# Excess vacant sites in a gold film clamped to a ceramic wafer

## Problem

A gold film is plated from a sulfite bath onto a ceramic wafer and then annealed. Its mean thickness and its {111} plane spacings are read at room temperature before and after the anneal. The readings, made up for this exercise, are:

| Quantity | Symbol | Value |
|---|---|---|
| Thickness as plated | $h_0$ | 2000 nm |
| Change of thickness | $\Delta h$ | −8.0 nm |
| Relative change of spacing, {111} planes parallel to the wafer | $s_0$ | −0.110 % |
| Relative change of spacing, inclined {111} planes | $s_1$ | 0.070 % |

The film is a model with these assumed properties:

- It is pure gold, and no atom enters or leaves it. The wafer is rigid, so the film area $A$ is fixed.
- Every grain has a [111] axis along the wafer normal $z$. The lattice strain is uniform and the same in all directions in the plane.
- As plated, it is free of stress, and an assumed fraction $x_0$ = 1.0 % of its sites is vacant, pores included.
- An isolated vacancy changes the stress-free volume, at fixed number of sites, by $f$ times the volume per site, with an assumed $f$ = −0.3. Pores do not strain the lattice.
- It has the elastic constants of bulk gold: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa (compiled room-temperature values listed by Blaschke).

Strains are measured from the as-plated state; extension and tension are positive.

**(a)** Derive the change $\Delta x_v$ of the vacant fraction and evaluate it.

**(b)** Find how the number of sites per atomic layer and the number of layers change.

**(c)** Find the final stress and the share of $\Delta x_v$ due to isolated vacancies.

**(d)** Find the error in $\Delta x_v$ if the second readings were taken with the sample warmer by $\delta T$ = 2 K, for an assumed wafer expansion coefficient $\alpha_s$ = 7 ppm/K.

## Solution

### (a) The count

**What a site is.** Let $\Omega$ be the volume per site of the mean lattice, as given by the plane spacings. Define the number of sites $N_s$ by

$$Ah=N_s\Omega .$$

A pore of volume $V_p$ lies inside $Ah$ and holds no atoms, so it counts as $V_p/\Omega$ vacant sites. With $N$ atoms the vacant fraction is $x_v=1-N/N_s$, and therefore

$$1-x_v=\frac{N\Omega}{Ah}. \tag{1}$$

The relaxation of the lattice around vacancies is already contained in $\Omega$. Neither $f$ nor an elastic constant enters (1).

**What is held fixed.** Let $e_z$ and $e_x$ be the lattice-parameter strains normal to the film and in its plane. The volume per site changes by the factor $(1+e_z)(1+e_x)^2$. Divide (1) after the anneal by (1) before it. At fixed $N$ and $A$,

$$\frac{1-x_0-\Delta x_v}{1-x_0}=\frac{(1+e_z)(1+e_x)^2}{1+\Delta h/h_0}. \tag{2}$$

To first order in $e_z$, $e_x$ and $\Delta h/h_0$,

$$\Delta x_v=(1-x_0)\left[\frac{\Delta h}{h_0}-(e_z+2e_x)\right]. \tag{3}$$

The bracket is $\Delta N_s/N_s$, the relative change of film volume less that of the volume per site. With the further premise $x_0\ll1$, (3) becomes

$$\Delta x_v\simeq\frac{\Delta h}{h_0}-(e_z+2e_x).$$

The numbers below keep the factor $1-x_0$.

**Where $e_x$ comes from.** Take planes whose normal is tilted by $\psi$ from $z$. Each component of their reciprocal-lattice vector is divided by the stretch along its direction, so their spacing $d$ obeys

$$\frac{d_0^2}{d^2}=\frac{\cos^2\psi}{(1+e_z)^2}+\frac{\sin^2\psi}{(1+e_x)^2}.$$

To first order, $\Delta d/d_0=e_z\cos^2\psi+e_x\sin^2\psi$. The parallel planes have $\psi=0$. The inclined ones have $\cos\psi=1/3$, the scalar product of unit vectors along $[111]$ and $[11\bar1]$. Hence $s_0=e_z$ and $s_1=(e_z+8e_x)/9$, which gives

$$e_x=\frac{9s_1-s_0}{8}.$$

**The numbers.** The readings give $e_z$ = −0.110 % and $e_x$ = 0.0925 %, so $e_z+2e_x$ = 0.0750 %. The thickness strain is

$\Delta h/h_0$ = (−8.0 nm)/(2000 nm) = −0.400 %.

Equation (3) yields

$\Delta x_v$ = 0.990 × (−0.400 % − 0.0750 %) = **−0.470 %**.

The vacant fraction of the model film falls from 1.0 % to 0.530 %. The unexpanded form (2), with the same strains, gives a change of −0.472 %.

### (b) Where the sites went

**Clamping fixes the area and leaves $e_x$ free.** Write $N_s=n_An_z$, with $n_A$ sites in each (111) layer and $n_z$ layers. The area per site grows by $2e_x$ within a fixed $A$, and the layer spacing grows by $e_z$. To first order,

$$\frac{\Delta n_A}{n_A}=-2e_x,\qquad \frac{\Delta n_z}{n_z}=\frac{\Delta h}{h_0}-e_z .$$

These changes are −0.185 % and −0.290 %, and their sum is the bracket in (3). Setting $e_x=0$ would thus add the premise that each layer keeps its number of sites. Here it would give $\Delta x_v$ = −0.287 %, missing 39 % of the change.

**A change of thickness need not be a change of vacant fraction.** Plastic flow that conserves sites moves them between $n_A$ and $n_z$ at constant product. Then $\Delta x_v=0$ and $\Delta h=h_0(e_z+2e_x)$. With the present lattice strains such a film would have thickened by 1.50 nm. The loss of sites is measured from this value and amounts to a thickness change of −9.50 nm.

The line given by (3) crosses zero at $\Delta h$ = 1.50 nm rather than at the origin when $\Delta x_v$ is plotted against $\Delta h$, with $h_0$ = 2000 nm, $x_0$ = 1.0 %, $e_z$ = −0.110 % and $e_x$ = 0.0925 % held fixed. Setting $e_x=0$ raises the line by 0.183 percentage points at every $\Delta h$ and moves the crossing to −2.20 nm. Between the two crossings that premise would report a gain of sites in a film that has lost them.

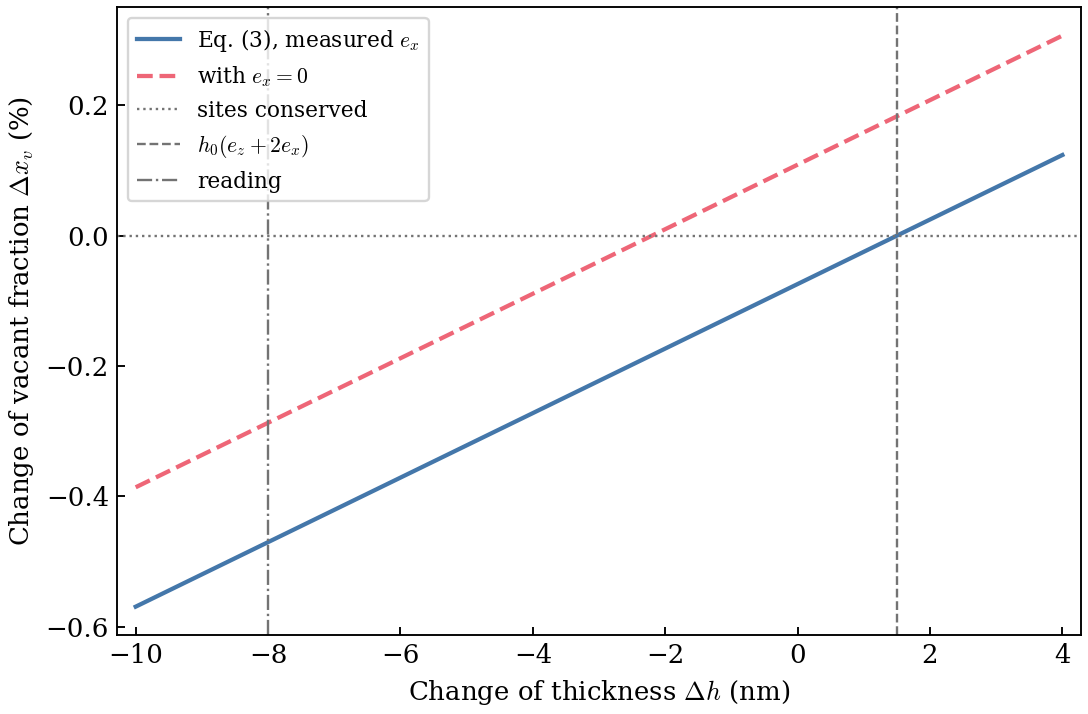

### (c) Stress, vacancies and pores

**The lattice strain has two parts.** Let $\eta$ be the isotropic strain of the stress-free lattice. The elastic strains are then $e_x-\eta$ and $e_z-\eta$, with trace $t=e_z+2e_x-3\eta$.

In the cubic axes the film normal is $(1,1,1)/\sqrt3$. The elastic strain tensor therefore has diagonal elements $t/3$ and off-diagonal elements $(e_z-e_x)/3$. By Hooke's law the stress tensor has diagonal elements $Bt$, with $B=(C_{11}+2C_{12})/3$, and off-diagonal elements $2C_{44}(e_z-e_x)/3$. Projecting on the normal and on any direction in the plane gives

$$\sigma_z=Bt+\tfrac43C_{44}(e_z-e_x),\qquad \sigma_x=Bt-\tfrac23C_{44}(e_z-e_x).$$

These do not depend on the rotation of a grain about $z$, so all grains carry the same stress. The free surface requires $\sigma_z=0$, whence

$$\sigma_x=2C_{44}(e_x-e_z),\qquad 3\eta=e_z+2e_x-\frac{2\sigma_x}{3B}. \tag{4}$$

The stress is tensile:

$\sigma_x$ = 2 × 42 GPa × 0.2025 % = **170 MPa**.

With $B$ = 172.8 GPa, the elastic volume strain is $2\sigma_x/3B$ = 0.0656 %, which leaves $3\eta$ = 93.8 ppm.

**The count does not separate vacancies from pores.** If isolated vacancies gather into pores at fixed $N_s$, then $x_v$ stays the same. The stress-free lattice does respond, because in the model isolated vacancies strain it and pores do not. Let $c$ be the fraction of sites that are isolated vacancies. To leading order in the vacant fractions, $3\eta=f\,\Delta c$, so

$\Delta c$ = (93.8 ppm)/(−0.3) = −312 ppm.

This is **6.6 %** of $\Delta x_v$. The remainder, a change of −0.439 % in vacant fraction, is lost pore volume. This division rests on the assumed $f$, whereas the total from (3) is independent of it.

### (d) Unequal temperatures

**A change of area enters like a change of thickness.** If $A$ varies, expansion of (1) gives

$$\Delta x_v=(1-x_0)\left[\frac{\Delta h}{h_0}+\frac{\Delta A}{A}-(e_z+2e_x)\right].$$

The film follows the wafer, so $\Delta A/A=2\alpha_s\,\delta T$. The thermal expansion of the gold needs no term of its own, since it is contained in the measured thickness and lattice strains. Equation (3), which omits $\Delta A/A$, would return a value too low by

$2(1-x_0)\alpha_s\,\delta T$ = 2 × 0.990 × 7 ppm/K × 2 K = **27.7 ppm**.

That is 0.59 % of the magnitude of $\Delta x_v$ found in (a).